NOTES ON THE WEAK-FIELD TRUNCATION ORDER OF THE HARMONIC EXPANSION

Statement. Electrons fill a homogeneous semiconductor in a constant field of magnitude F, and their distribution is expanded in Legendre polynomials. In powers of F, the harmonic f_l starts no earlier than F^l. Truncation after order L ≥ 1 changes f_0 no earlier than F^(2L+2) and the drift velocity no earlier than F^(2L+1). The relative velocity error is therefore O(F^(2L)).

Note 1. What is being solved

The z axis points along the force on an electron, so the force is +qF with q > 0. Let p be the magnitude of the momentum, μ the cosine of its angle to z, and f(p, μ) = Σ f_l(p) P_l(μ). The stationary Boltzmann equation is

qF ∂f/∂p_z = C f, with ∫ f d³p = 1.

The collision operator C is linear and commutes with rotations, so it acts on each harmonic separately, as C_l. It conserves particle number. Its one normalised equilibrium is the isotropic function M(p). For l ≥ 1, C_l is invertible. C_0 is invertible between functions of zero total number.

The derivative along z equals μ ∂/∂p + ((1 − μ²)/p) ∂/∂μ. The Legendre recurrences turn it into a coupling of neighbours:

(∂f/∂p_z)_l = U_l f_(l−1) + D_l f_(l+1),
U_l h = [l/(2l−1)] (h′ − (l−1)h/p),
D_l h = [(l+1)/(2l+3)] (h′ + (l+2)h/p).

A prime denotes d/dp, and U_0 = 0. The hierarchy is then

C_l f_l = qF (U_l f_(l−1) + D_l f_(l+1)).

The truncated solution g keeps rows l = 0 … L, sets g_l = 0 for l > L, and has the same normalisation. Both f and g are assumed to have asymptotic expansions in F through the orders used below. A superscript (n) marks the coefficient of F^n, and O(F^n) means that all lower coefficients vanish.

FIRST DERIVATION: FOLLOW THE MISSING TERM DOWN THE LADDER

Note 2. Why f_l starts at F^l

At order zero, C_l f_l^(0) = 0, hence f^(0) = M and only l = 0 is present. At order n ≥ 1,

C_l f_l^(n) = q (U_l f_(l−1)^(n−1) + D_l f_(l+1)^(n−1)).

Each order moves the content by one step in l. By induction f_l^(n) vanishes unless l ≤ n and n − l is even. This gives f_l = O(F^l).

Note 3. The row l = 0 needs a separate look

C_0 cannot be inverted on an arbitrary source. Here the source is qD_0 f_1^(n−1), and p² D_0 h = (1/3)(p² h)′. Its integral over p vanishes when p² h vanishes at both ends. The source therefore has zero total number, and the row is solvable. Normalisation demands that f_0^(n) have zero total number for n ≥ 1, which makes the solution unique. The same argument holds for g.

Note 4. The order of the error

Let e_l = f_l − g_l for l ≤ L. Subtracting the two hierarchies gives

C_l e_l = qF (U_l e_(l−1) + D_l e_(l+1)) for l < L,
C_L e_L = qF (U_L e_(L−1) + D_L f_(L+1)).

The one source is the discarded harmonic f_(L+1) = O(F^(L+1)). It enters row L with another factor F, hence at F^(L+2).

Claim: e_l^(n) = 0 whenever n < 2L + 2 − l.

The proof is by induction on n. At n = 0 both solutions equal M, so e^(0) = 0. Suppose the claim holds at order n − 1, and take n < 2L + 2 − l.

• From above, for l < L: n − 1 < 2L + 2 − (l+1), so e_(l+1)^(n−1) = 0.
• From below: n − 1 < 2L + 2 − (l−1), so e_(l−1)^(n−1) = 0.
• In row L the condition reads n < L + 2, so n − 1 < L + 1 and f_(L+1)^(n−1) = 0.

The right-hand side of row l vanishes at order n. Inversion of C_l, with zero total number for l = 0, gives e_l^(n) = 0, which proves the claim. Setting l = 0 and l = 1,

e_0 = O(F^(2L+2)), e_1 = O(F^(2L+1)).

Note 5. From f_1 to the velocity

With the band energy ε(p), the drift velocity along z is

v_d = ∫ ε′ μ f d³p = (1/3) ∫ ε′ f_1 d³p.

It inherits the order of e_1. If the low-field mobility is nonzero, v_d itself starts at F¹. Division gives the relative error O(F^(2L)).

Note 6. The first surviving coefficient

At the lowest order allowed by the claim, the terms arriving from below vanish. What remains is one path, up from M to harmonic L + 1 and down again:

e_0^(2L+2) = q^(2L+2) C_0⁻¹D_0 … C_L⁻¹D_L C_(L+1)⁻¹U_(L+1) … C_1⁻¹U_1 M.

For e_1^(2L+1), the last downward step C_0⁻¹D_0 and one factor q are left out.

SECOND DERIVATION: WEIGH THE RESIDUAL WITH AN ADJOINT FUNCTION

Note 7. An exact error formula

Write A = qF ∂/∂p_z − C and ⟨a, b⟩ = ∫ a b d³p. Then A f = 0. Insert the truncated solution g, padded with zeros, into the full equation. Rows 0 … L are satisfied, and rows above L + 1 contain zeros. One residual is left:

(A g)_(L+1) = qF U_(L+1) g_L.

Let b be the observable of interest and J = ⟨b, f⟩ its mean. Define the adjoint function χ by

A†χ = b − J, A† = −qF ∂/∂p_z − C†, ⟨M, χ⟩ = 0.

The right-hand side is orthogonal to f because ⟨1, f⟩ = 1, which is the solvability condition. Since ⟨1, g⟩ = 1 as well,

⟨b, g⟩ − J = ⟨A†χ, g⟩ = ⟨χ, A g⟩ = [4π/(2L+3)] ∫ χ_(L+1) qF (U_(L+1) g_L) p² dp.

The prefactor is the angular integral of P_(L+1)². The error pairs the residual with χ_(L+1); Note 8 gives the order of each for the velocity and for f_0.

Note 8. The orders from rotational symmetry

Let the field vector point in any direction for the moment. The coefficient f^(n) is then an n-fold linear form in the field vector. Its coefficients form a tensor of rank n that depends on the vector p. Such a tensor has irreducible parts of rank at most n, and rotational covariance pairs each part with a harmonic of p of equal degree. Hence f^(n) contains no l > n, which is again f_l = O(F^l). Projection onto l ≤ L commutes with rotations, so the argument applies to g as well, and g_L = O(F^L).

For the velocity, b = ε′ μ is linear in one further vector, the direction along which the velocity is read. The coefficient χ^(n) therefore has tensor rank n + 1 and contains no l > n + 1. Harmonic L + 1 starts no earlier than n = L, so χ_(L+1) = O(F^L). The factors multiply to

F · F^L · F^L = F^(2L+1).

For f_0, take any isotropic weight b(p). No further vector appears, and χ_(L+1) = O(F^(L+1)). The error of ⟨b, f⟩ is then

F · F^(L+1) · F^L = F^(2L+2).

Because b(p) is arbitrary, this is the order of the change in f_0, read through weighted averages. Division by a velocity linear in F gives O(F^(2L)) once more.

A MODEL THAT TESTS THE WORD “FIRST”

Note 9. Constant relaxation time

Take C f = −(f − M)/τ for normalised f, with constant τ. On functions of zero total number, and on every l ≥ 1, C_l⁻¹ = −τ. Measure momentum in p_T = √(m k_B T), where m is the band-edge mass, and energy in k_B T. The expansion parameter is κ = qFτ/p_T.

Write M as a superposition of spherical Bessel functions j_0(sp). Their recurrences give

U_l j_(l−1)(sp) = −[l/(2l−1)] s j_l(sp),
D_(l−1) j_l(sp) = [l/(2l+1)] s j_(l−1)(sp).

Each up-and-down pair contributes −s² l²/(4l²−1), and −s² represents the momentum-space Laplacian Δ. The path of Note 6 becomes

first change of f_0: f_0 − g_0 → c_L κ^(2L+2) Δ^(L+1) M,
c_L = Π l²/(4l²−1), l = 1 … L+1.

For f_1 the same count gives −3c_L κ^(2L+1) (Δ^L M)′. Repeated integration by parts, with boundary terms that vanish for a rapidly decaying M, leads to

v_d − v_d,L → c_L κ^(2L+1) ⟨Δ^(L+1) ε⟩_M,

where v_d,L is the truncated velocity, the velocity unit is √(k_B T/m), and ⟨ ⟩_M is the average over M.

Note 10. Attained for f_0, sometimes missed for the velocity

Δ^(L+1) M is not identically zero for a normalised M, so in this model f_0 does change at F^(2L+2). For a parabolic band Δε is constant and Δ²ε = 0. The velocity coefficient at F^(2L+1) then vanishes for every L ≥ 1. The stated velocity order is thus a lower bound on the first affected power, and it is reached when ⟨Δ^(L+1) ε⟩_M ≠ 0.

Note 11. Numbers for a model semiconductor

Consider a model n-type semiconductor with one spherical valley, ε(1 + αε) = p²/(2m) with ε in ordinary units, and M ∝ exp(−ε/(k_B T)). The assumed parameters are m = 0.3 electron masses, τ = 0.2 ps and α = 0.5 per eV. At 300 K and 1 kV/cm, κ = 0.0952. The leading relative velocity error,

(v_d,L − v_d)/v_d → −3c_L κ^(2L) ⟨Δ^(L+1) ε⟩_M / ⟨Δε⟩_M,

evaluates to

L = 1: 2.59 × 10⁻⁴
L = 2: −2.52 × 10⁻⁷

Halving the field divides the first value by 4 and the second by 16. These are leading terms of the model.

The field F is varied in the plot of the magnitudes of both leading errors, with the temperature held at 300 K, m at 0.3 electron masses, τ at 0.2 ps and α at 0.5 per eV. On logarithmic axes the errors are straight lines of slope 2 for L = 1 and slope 4 for L = 2. The line for L = 2 lies lower throughout, and the gap widens toward weak fields.

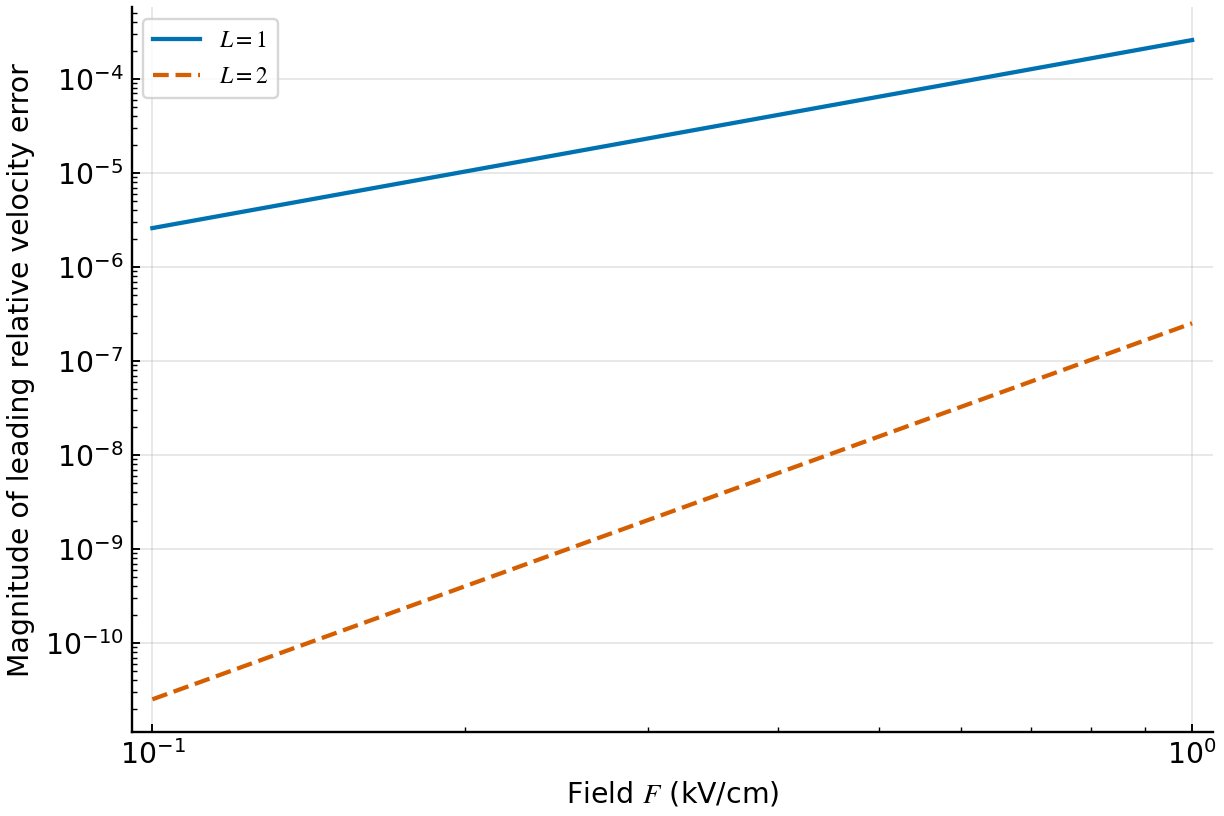

WHAT EACH ROUTE ASSUMES

Note 12. Common premises

Both routes take a stationary, homogeneous state in a constant field, an isotropic band, and a linear, number-conserving, rotationally invariant collision operator with one normalised equilibrium. Both need the expansions in F to exist through the order claimed. The relative error also needs a nonzero low-field mobility.

Note 13. Premises of the ladder

The first route needs C_l to be invertible on each source that occurs, and p² f_1 and p² g_1 to vanish at both ends of the momentum range. It yields the harmonics as functions of p, together with the first surviving coefficient.

Note 14. Premises of the adjoint

The second route needs an adjoint solution with its own expansion in F, convergent pairings, and no boundary terms when the derivative is moved from g to χ. It also needs a truncation that respects rotations. It yields the errors of averages, and reaches f_0 through arbitrary isotropic weights.